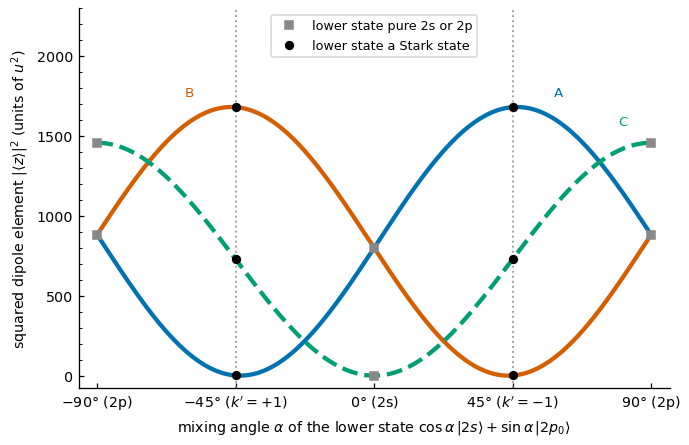

Hi Nomvula,

You asked whether your Balmer alpha code can store only the 2s and 2p populations of the lower state, or needs their relative sign too. For resolved Stark lines, keep the sign. The figure shows where it matters.

The curves give the calculated strength of light polarized along the field, from the three $n=3$, $m=0$ Stark states of hydrogen: B starts from the highest, C from the middle one, A from the lowest. The unit is $u = 0.0442\,a_0$.

**Grey squares: no mixing below.** With a pure 2s or pure 2p lower state, A and B coincide, at about 800 and 880. A population-only code therefore gives both lines the mean at an equal mixture, about 840.

**Black dots: equal mixtures.** On either dotted line the populations are half and half, yet A and B sit far apart, one near double that mean and the other almost on the axis. Move to the other dotted line, which changes only the sign, and they trade places.

The upper states of A and B contain 3s, 3p and 3d. Their 3p part reaches 2s, while 3s and 3d reach 2p. At the dots these two routes contribute amplitudes of size 20 and 21, which either add or cancel before squaring.

**Dashed curve: the control.** Take the mean of C's squares at 0° and 90°, then look at its dot at 45°. The population rule passes here because C's upper state has no 3p part, which closes the route to 2s. With one route left, the lower state's sign has nothing to act on. You still need the relative sign of 3s and 3d in the upper state, since both feed 2p.

**Between the dots: what the sign carries.** The gap between the solid curves is

$$A-B = 1680\,\sin 2\alpha ,$$

while their sum only drifts from 1600 at 0° to 1764 at ±90°. So a test on the summed strength of A and B will pass even if your code has dropped the sign. Test the two separately, at one of the dotted lines.

Two practical points:

- The angles assume radial functions that are positive near the origin. If your code uses another phase convention, A and B may swap.
- Only ±45° are stationary $m=0$ states of $n=2$ here, with the Stark splitting large compared with fine structure and small compared with the shell spacing. Don't calibrate on the dots near the axis: they are what remains of 21 − 20, and even at $10^7$ V/m fine structure shifts those faint intensities by roughly 30–40%. The strong lines change by less than 1%.

Best,
Teemu